\section*{Delayed activation of random defects and the Dawson-function thickness}

\subsection*{Statement}

Sites on a flat, laterally unbounded non-growth surface form a Poisson process of areal density $N_0$. Each active site carries a hemisphere whose radius grows by $G$ per cycle, and the film is the union of all hemispheres. The cycle number $n$ is treated as continuous. Write
\begin{equation}
H=Gn,\qquad a=\sqrt{\pi N_0},\qquad x=aH,\qquad
D(x)=e^{-x^2}\int_0^x e^{y^2}\,dy ,
\end{equation}
where $D$ is the Dawson function. The mean thickness $\bar h$ is the film volume per substrate area, and the deficit is $\Delta=H-\bar h$. If every site is active from cycle zero,
\begin{equation}
\bar h_0=H-\frac{D(aH)}{a},\qquad \Delta_0=\frac{D(aH)}{a}.
\label{eq:base}
\end{equation}
This deficit rises to a peak and then vanishes as $1/(2\pi N_0H)$.

The assumption examined here is simultaneous activation. Let each site instead wait an independent, exponentially distributed number of cycles with mean $\tau$, and define the delay length $\ell=G\tau$. At fixed $x>0$ and small $a\ell$,
\begin{equation}
\Delta=\frac{D(x)}{a}+2xD(x)\,\ell+O(a\ell^2).
\label{eq:first}
\end{equation}
The second term is the first correction. At the peak of $\Delta_0$ it equals $\ell$. For fixed $\ell>0$ and $H\to\infty$ the decay law itself changes:
\begin{equation}
\Delta\sim\frac12\sqrt{\frac{\ell}{N_0H}} .
\label{eq:tail}
\end{equation}

\subsection*{Where the assumption enters}

Consider a point at height $z$ above the substrate, with $0<z<H$. A hemisphere of radius $R$ contains it if the site lies within the lateral distance $\sqrt{R^2-z^2}$. With simultaneous activation all radii equal $H$, so the number of hemispheres containing the point is Poisson distributed with mean $\pi N_0(H^2-z^2)$. The point is empty with probability $\exp[-\pi N_0(H^2-z^2)]$. Integration of the empty fraction over height gives
\begin{equation}
\Delta_0=\int_0^H e^{-a^2(H^2-z^2)}\,dz=\frac{D(aH)}{a},
\end{equation}
which proves \eqref{eq:base}. The assumption enters at one place: the common radius $H$ in the exponent.

With a delay, a site that activates when the nominal radius is $s$ has radius $H-s$ if $s<H$, and no hemisphere otherwise. The length $s$ is exponentially distributed with mean $\ell$. Sites buried before activation may be kept in the count. Suppose such a site lies at distance $d$ from the centre of a hemisphere that has radius $R\ge d$ at the moment of activation. After a further growth $r$ the new hemisphere reaches at most $d+r\le R+r$ from the older centre. It stays inside the older hemisphere and leaves the union unchanged.

Independent delays preserve the Poisson distribution of the number of covering hemispheres. Its mean is now $\pi N_0$ times the average of $(H-s)^2-z^2$ over delays $s<H-z$. With $y=az$ and $\varepsilon=a\ell$, this mean is
\begin{equation}
m(y)=x^2-y^2-2\varepsilon\left[(x-\varepsilon)-(y-\varepsilon)e^{-(x-y)/\varepsilon}\right],
\label{eq:m}
\end{equation}
and the deficit for any $\varepsilon>0$ is
\begin{equation}
\Delta=\frac1a\int_0^x e^{-m(y)}\,dy .
\label{eq:full}
\end{equation}

\subsection*{Proof of the first correction}

Away from $y=x$ the exponential in \eqref{eq:m} vanishes faster than any power of $\varepsilon$. There
\begin{equation}
e^{-m(y)}=e^{-(x^2-y^2)}\left[1+2\varepsilon x+O(\varepsilon^2)\right].
\end{equation}
Near $y=x$ the remaining term in the exponent has size of order $\varepsilon$ and acts over a width of order $\varepsilon$, so it contributes to the integral at order $\varepsilon^2$. Integration gives $a\Delta=D(x)+2\varepsilon xD(x)+O(\varepsilon^2)$, which is \eqref{eq:first}.

The next term follows from the same expansion. The bulk contributes $(2x^2-2)D(x)$. The layer near $y=x$ contributes
\begin{equation}
-2x\int_0^\infty e^{-w}\,dw=-2x,\qquad w=\frac{x-y}{\varepsilon}.
\end{equation}
Hence
\begin{equation}
a\Delta=D+2\varepsilon xD+\varepsilon^2\left[(2x^2-2)D-2x\right]+O(\varepsilon^3).
\label{eq:second}
\end{equation}

The peak follows from $D'=1-2xD$. At the maximum $x_0$ of $D$ one has $2x_0D(x_0)=1$, so the correction there is $\ell$. Moreover $D''(x_0)=-2D(x_0)$, while the derivative of $2xD$ at $x_0$ is $2D(x_0)$. The maximum therefore moves from $x_0$ to $x_0+\varepsilon$ at first order. In terms of $H$, the peak moves outward by $\ell$ and upward by $\ell$.

A delay common to all sites has the same first correction. It replaces $H$ by $H-\ell$ in $\bar h_0$, so for $H>\ell$
\begin{equation}
\Delta_{\rm common}=\ell+\frac{D(x-\varepsilon)}{a}
=\frac{D(x)}{a}+2xD(x)\,\ell+O(a\ell^2).
\end{equation}
As $H\to\infty$, however, $\Delta_{\rm common}$ tends to $\ell$, whereas \eqref{eq:tail} tends to zero. These two delay distributions with equal means agree in the first correction and differ in the late deficit.

For the deposit itself, take $\ell\ll H\ll1/a$. Then $D(x)=x-\tfrac23x^3+\dots$, so $\bar h_0\simeq\tfrac23a^2H^3$ and the first correction is $2a^2H^2\ell$. The relative reduction of the deposit is
\begin{equation}
\frac{\bar h_0-\bar h}{\bar h_0}\simeq\frac{3\ell}{H}.
\label{eq:early}
\end{equation}
The site density cancels from this ratio.

\subsection*{Proof of the late law}

For large $x$ the Dawson function approaches $1/(2x)$, so $\Delta_0\simeq1/(2\pi N_0H)$ and the first correction tends to $\ell$. The two are equal at
\begin{equation}
H_\times=\frac{1}{2\pi N_0\ell}.
\label{eq:cross}
\end{equation}
The expansion parameter at late times is therefore $\kappa=2x\varepsilon=H/H_\times$. With $y=x-\varepsilon w$, equation \eqref{eq:m} becomes
\begin{equation}
m=\kappa\left(w-1+e^{-w}\right)-\varepsilon^2\left[w^2-2+2(w+1)e^{-w}\right].
\label{eq:mw}
\end{equation}

A lower bound on $m$ permits limits under the integral. For $0\le s\le v=H-z$,
\begin{equation}
(H-s)^2-z^2=(v-s)(2H-v-s)\ge \frac{H(v-s)^2}{v}.
\end{equation}
Averaging over $s$ gives
\begin{equation}
m\ge\frac{\kappa}{2}\,B(w),\qquad B(w)=\frac{w^2-2w+2-2e^{-w}}{w}.
\end{equation}
The function $B$ is positive, behaves as $w^2/3$ for small $w$ and grows as $w$ for large $w$, so $e^{-m}$ has an integrable bound. For $x\to\infty$ at fixed $\kappa$, where $\varepsilon\to0$, dominated convergence yields
\begin{equation}
\frac{\Delta}{\ell}\to J(\kappa)=\int_0^\infty e^{-\kappa(w-1+e^{-w})}\,dw
=e^{\kappa}\kappa^{-\kappa}\gamma(\kappa,\kappa),
\label{eq:J}
\end{equation}
where $\gamma(p,u)=\int_0^u t^{p-1}e^{-t}\,dt$ and the substitution is $t=\kappa e^{-w}$.

For $H\to\infty$ at fixed $\varepsilon$, set $w=t/\sqrt\kappa$ in \eqref{eq:mw}. The first term tends to $t^2/2$. The bracket multiplying $\varepsilon^2$ is of order $w^3$ and vanishes. The bound on $m$ again permits the limit, so
\begin{equation}
\Delta\sim\frac{\ell}{\sqrt\kappa}\int_0^\infty e^{-t^2/2}\,dt
=\ell\sqrt{\frac{\pi}{2\kappa}}
=\frac12\sqrt{\frac{\ell}{N_0H}} ,
\end{equation}
which proves \eqref{eq:tail}.

\subsection*{Size in a model of TiN on amorphous carbon}

The model film is TiN, and the sites are residual oxygen groups on amorphous carbon. Three parameters are assumed: a site density $N_0$ of 10¹² cm$^{-2}$, a radial growth $G$ of 0.05 nm per cycle, and a mean activation delay $\tau$ of 10 cycles. They give $1/a$ = 5.64 nm, $\ell$ = 0.500 nm and $\varepsilon$ = 0.0886. The numbers below belong to this model.

With simultaneous activation the deficit peaks at $H$ = 5.21 nm with a height of 3.05 nm. The first correction raises the peak to 3.55 nm and moves it to $H$ = 5.71 nm.

The table lists the deficit without delay, the first correction, their sum, and the value of the full integral \eqref{eq:full}. All lengths are in nm.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$n$ & $H$ & $\Delta_0$ & $2xD\ell$ & sum & full $\Delta$\\
\hline
50 & 2.50 & 2.20 & 0.173 & 2.37 & 2.32\\
100 & 5 & 3.05 & 0.479 & 3.53 & 3.45\\
300 & 15 & 1.16 & 0.548 & 1.71 & 1.62\\
1000 & 50 & 0.320 & 0.503 & 0.824 & 0.643\\
\hline
\end{tabular}
\end{center}

The unwanted deposit responds more strongly than the deficit at early times. After 50 cycles its mean thickness is 0.303 nm without delay and 0.184 nm from the full integral. The delay removes 39.2 per cent of the deposit, while the deficit grows by 5.41 per cent.

The crossover \eqref{eq:cross} lies at $H_\times$ = 31.8 nm, or 637 cycles. After 1000 cycles the model is past this point, and the first correction exceeds the deficit it corrects. The sum in the table then overestimates the full deficit. The late-time function \eqref{eq:J} gives 0.639 nm, compared with 0.643 nm from the full integral. At that stage the delay has raised the deficit by a factor of 2.01 over the simultaneous-activation value.

The plot below shows the deficit against $H$ for the model values $N_0$ = 10¹² cm$^{-2}$ and $\ell$ = 0.500 nm, with both axes logarithmic. Around the peak the first correction follows the full integral closely. Beyond $H_\times$ the corrected sum levels off towards $\ell$, while the full deficit keeps falling and approaches the late law \eqref{eq:tail}, which decays more slowly than the deficit without delay.

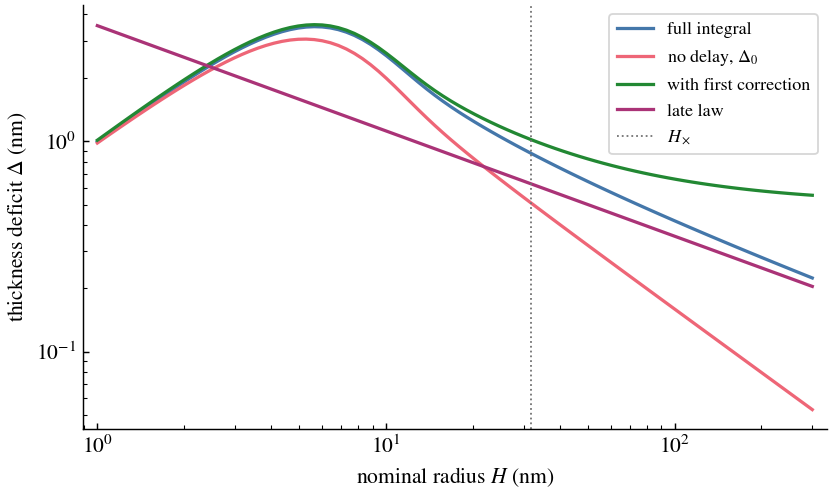

